# The retrograde solubility maximum when the melt is not ideal

**Problem.** A group IV crystal A containing a substitutional solute B, such as Sn or Bi, coexists with an A–B melt at fixed pressure. For an ideal melt the solubility in the crystal peaks when the solute fraction of the melt is $H_f/(H_f+H)$.

(a) Show where ideality enters this result. (b) Find the maximum for a regular-solution melt. (c) Derive the first corrections to the melt composition, the temperature and the solubility at the maximum. (d) Evaluate them for a model of Bi in Si. (e) Show how they depend on the reference state chosen for $H$.

## Premises and conventions

The solute mole fraction is $x$ in the liquid (L) and $y$ in the solid (S). Energies are molar, and $\beta=1/RT$. A star marks values at the maximum.

- The pure host melts at $T_m$ with fusion enthalpy $H_f$, so its standard Gibbs energies obey $g_A^L-g_A^S=H_f(1-T/T_m)$. We write $\sigma=H_f/RT_m$.
- Transfer of solute from **pure liquid B** to its dilute standard state in the crystal costs $g_B^S-g_B^L=H-TS$.
- $H_f$, $H$ and $S$ are constant, and $H_f$ and $H$ are positive.
- The solid is nearly pure, $y\ll1$, and we take $\mu_A^S=g_A^S$ and $\mu_B^S=g_B^S+RT\ln y$.
- In the liquid, $\mu_A^L=g_A^L+RT\ln[\gamma_A(1-x)]$ and $\mu_B^L=g_B^L+RT\ln(\gamma_Bx)$, with activity coefficients $\gamma_A$ and $\gamma_B$.

## (a) Where ideality enters

Equating the chemical potentials of each component in the two phases gives

$$\ln(1-x)+\ln\gamma_A=\sigma-\beta H_f, \tag{1}$$

$$\ln y=\ln x+\ln\gamma_B+\frac SR-\beta H. \tag{2}$$

Ideality enters twice: $\gamma_A=1$ fixes the liquidus (1), and $\gamma_B=1$ fixes the distribution coefficient $y/x$ in (2). With both, $dx/d\beta=(1-x)H_f$ and

$$\frac{d\ln y}{d\beta}=\frac{(1-x)H_f}{x}-H.$$

The first term is the enrichment of the melt on cooling, and the second is the fall of the distribution coefficient. They balance at

$$x_0=\frac{H_f}{H_f+H},\qquad T_0=\frac{H_f}{R[\sigma-\ln(1-x_0)]},\qquad y_0=x_0\,e^{S/R-H/RT_0}. \tag{3}$$

## (b) The maximum for a regular melt

Give the liquid a mixing enthalpy $\Omega x(1-x)$, with constant $\Omega$, and keep the ideal mixing entropy. Differentiating the total Gibbs energy with respect to the amount of each component yields

$$\ln\gamma_A=\beta\Omega x^2,\qquad \ln\gamma_B=\beta\Omega(1-x)^2.$$

Equation (1) can then be solved for the liquidus temperature:

$$T(x)=\frac{H_f+\Omega x^2}{R[\sigma-\ln(1-x)]}. \tag{4}$$

Define $D=1-2\beta\Omega x(1-x)$. The curvature of the liquid's molar Gibbs energy with respect to $x$ is $RTD/[x(1-x)]$. We restrict the treatment to $T>\Omega/2R$, where $D>0$ at every composition and the melt does not unmix.

The differentials of (1) and (2) are

$$\frac{D}{1-x}\,dx=(H_f+\Omega x^2)\,d\beta,$$

$$d\ln y=\frac Dx\,dx-\left[H-\Omega(1-x)^2\right]d\beta.$$

On eliminating $dx$, the factor $D$ cancels. The terms in $\Omega$ combine through $x^2(1-x)+x(1-x)^2=x(1-x)$, leaving

$$\frac{d\ln y}{d\beta}=\frac{f(x)}{x},\qquad f(x)=(1-x)H_f-xH+\Omega x(1-x). \tag{5}$$

Here $f$ is the enthalpy absorbed when $1-x$ moles of host and $x$ moles of solute leave the crystal and form one mole of melt. The solubility is stationary where this enthalpy vanishes. The ideal result omits its mixing part.

The quadratic $f$ runs from $H_f>0$ at $x=0$ to $-H<0$ at $x=1$, so it has one root between them. For $\Omega\ge0$, which we take from here on, $x$ grows on cooling. Hence $y$ first rises and then falls, and the root is a maximum, provided its temperature lies in the stated range.

With $\varepsilon=\Omega/(H_f+H)$, the condition $f=0$ reads

$$x^*=x_0+\varepsilon x^*(1-x^*),$$

and its solution is

$$x^*=\frac{2x_0}{1-\varepsilon+\sqrt{(1-\varepsilon)^2+4\varepsilon x_0}}. \tag{6}$$

## (c) First corrections

**Melt composition.** Iterating the condition for $x^*$ gives

$$x^*=x_0+\varepsilon x_0(1-x_0)+\varepsilon^2x_0(1-x_0)(1-2x_0)+O(\varepsilon^3).$$

The first correction is therefore

$$\boxed{\delta x=\varepsilon x_0(1-x_0)=\frac{\Omega H_fH}{(H_f+H)^3}} \tag{7}$$

**Temperature.** Expand the logarithm of (4) in both $\Omega$ and $\delta x$:

$$\frac{\delta T}{T_0}=\frac{\Omega x_0^2}{H_f}-\frac{RT_0}{H_f}\,\frac{\delta x}{1-x_0}=\frac{\Omega x_0^2}{H_f}\left(1-\frac{RT_0}{H_f}\right). \tag{8}$$

The first term raises the liquidus at fixed composition. The second moves the maximum down along the liquidus toward a richer melt.

**Peak solubility.** Use (1) to write $\ln(1-x)+\beta(H_f+\Omega x^2)-\sigma=0$. Multiply this by $(1-x)/x$ and add it to the right side of (2). The terms in $\beta$ sum to $\beta f/x$, which vanishes at the maximum, so

$$\ln y^*=\ln x^*+\frac SR-\frac{1-x^*}{x^*}\left[\sigma-\ln(1-x^*)\right]. \tag{9}$$

The interaction enters (9) through $x^*$ alone, and

$$\frac{d\ln y^*}{dx^*}=\frac{\sigma-\ln(1-x^*)}{x^{*2}}>0. \tag{10}$$

At $x_0$ this slope equals $H_f/(RT_0x_0^2)$. Multiplying by (7) gives

$$\boxed{\delta\ln y=\frac{\Omega(1-x_0)}{RT_0}} \tag{11}$$

The change in $\ln y^*$ is thus $(H_f+H)/RT_0$ times the relative change $\delta x/x_0$.

## (d) Size for a model of Bi in Si

All five parameters are assumed, and the results belong to the model:

- host: $T_m$ = 1700 K and $H_f$ = 50 kJ/mol;
- solute: $H$ = 150 kJ/mol and $S$ = 10 J/(mol K);
- melt: $\Omega$ = 20 kJ/mol.

They give $\varepsilon$ = 0.10. The first-order solubility in the table is $y_0e^{\delta\ln y}$.

| At the maximum | Ideal melt, (3) | First order, (7), (8), (11) | Regular melt, (6), (4), (9) |
|---|---|---|---|
| Bi fraction in the melt | 0.2500 | 0.2687 | 0.2697 |
| Temperature in K | 1572 | 1601 | 1607 |
| Bi fraction in the crystal | 8.64 × 10⁻⁶ | 2.72 × 10⁻⁵ | 2.65 × 10⁻⁵ |

To first order, the melt at the maximum is richer by 7.5 % of $x_0$. The shift $\delta x$ = 0.01875 makes up 95 % of the full shift, and the second-order term is 9.4 × 10⁻⁴.

The temperature rises by 29 K to first order, against 35 K from the full equations.

The amplification factor $(H_f+H)/RT_0$ is 15.3, so $\delta\ln y$ = 1.15. The peak solubility is multiplied by 3.15 to first order and by 3.07 in the full solution. These ratios are independent of $S$.

Although $\Omega/RT_0$ = 1.53 exceeds one, the first-order value of $\ln(y^*/y_0)$ differs from the full one by 2.4 %. By (6) and (9), the series for $\ln y^*$ proceeds in powers of $\varepsilon$.

The premises hold at the maximum: $T^*$ lies above $\Omega/2R$ = 1203 K, and $y^*$ is below $10^{-4}$.

## (e) The reference state of $H$

In an ideal melt, the transfer enthalpy is the same from pure liquid B as from an infinitely dilute melt. In the regular melt the latter is $H_\infty=H-\Omega$. In this part we take $\Omega<H$, so that $H_\infty>0$. Holding $H_\infty$ and $S$ fixed keeps the dilute distribution coefficient, $e^{S/R-\beta H_\infty}$, unchanged as $\Omega$ is switched on. Equation (5) becomes

$$f(x)=(1-x)H_f-xH_\infty-\Omega x^2.$$

Let $x_0'$, $T_0'$ and $y_0'$ be the ideal values (3) with $H_\infty$ in place of $H$. One iteration of $f=0$, followed by use of (10), gives

$$\delta x'=-\frac{\Omega x_0'^2}{H_f+H_\infty},\qquad \delta\ln y'=-\frac{\Omega x_0'}{RT_0'}. \tag{12}$$

Both corrections have the opposite sign to those in (c). In the model, $x_0'$ = 0.2778 and $y_0'$ = 4.02 × 10⁻⁵. Equation (12) corrects them to 0.2692 and 2.62 × 10⁻⁵, to be compared with the last column of the table.

For $0<\Omega<H$, $f(x_0)=\Omega x_0(1-x_0)$ is positive and $f(x_0')=-\Omega x_0'^2$ is negative. Since (9) increases with $x^*$, the two ideal estimates bracket the maximum of the regular melt in both composition and height:

$$x_0<x^*<x_0',\qquad y_0<y^*<y_0'.$$

The figure compares the solubility along the liquidus for the regular melt of (d), with $\Omega$ = 20 kJ/mol, against the two ideal melts with $H$ = 150 kJ/mol and $H_\infty$ = 130 kJ/mol, all at the same $T_m$, $H_f$ and $S$. The three maxima lie close together in composition, but their heights differ widely: the regular melt peaks at 26.5 ppm, between the ideal values of 8.64 and 40.2 ppm. At small $x$ the regular curve joins the ideal one with $H_\infty$, whose dilute distribution coefficient it shares.

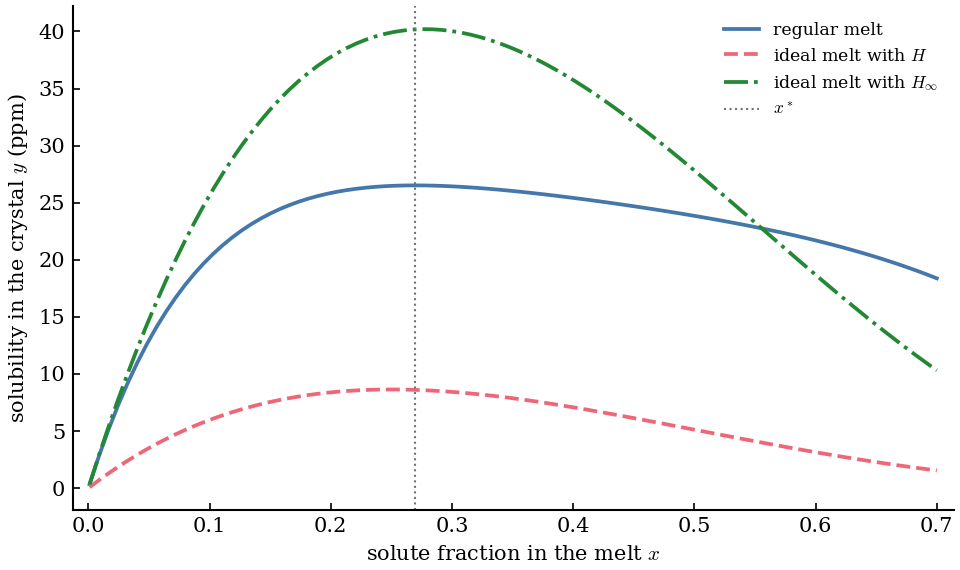

